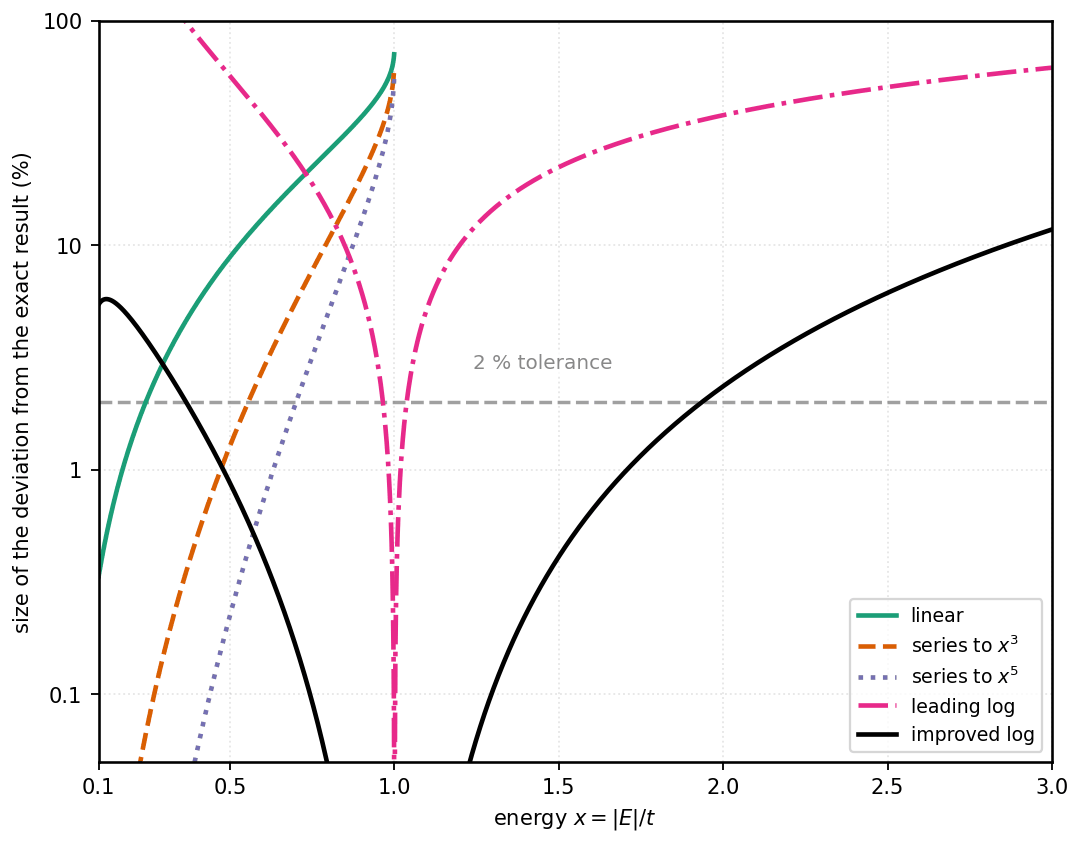

**Prediction: halve the hopping strength and keep the energy axis in electronvolts. Every curve will then squeeze towards zero energy by a factor of two, with its heights unchanged.**

The curves test shortcut formulas for the density of states, the number of electron states per unit of energy, on an infinite honeycomb lattice. In this model, independent electrons hop only between neighbouring sites, with strength $t$. The three series start from zero energy, while the two log formulas are built around the peak at $|E|=t$.

Suppose $t$ falls from 2.0 to 1.0 eV. All the energies halve, so the same states crowd into half the range and their density doubles. The exact result and every shortcut double together, which leaves the percentage deviation at each $x=|E|/t$ as drawn. In electronvolts, the sharp magenta notch moves from 2.0 to 1.0 eV and becomes half as wide.

Now say you need the density at $|E|=0.6$ eV, to within 2 % of the exact model result. Which shortcut should you choose?

- **For $t=2.0$ eV**, look above $x=0.6/2.0=0.3$. The solid black and teal curves both lie just over the grey line. The series to $x^3$ is well below it, and is the simplest safe choice.
- **For $t=1.0$ eV**, look above $x=0.6$. The orange curve has now risen through the grey line and the black one has dropped beneath it. Choose the improved log, or add the $x^5$ term to the series.

The energy you asked about never moved, but the peak came closer to it, so a formula built around the peak now serves you better.

You can also turn the question round and choose $t$. To use the plain linear law all the way up to 0.6 eV, find the $x$ where the teal curve meets the grey line, and divide 0.6 eV by it. You should get a minimum $t$ of about 2.5 eV.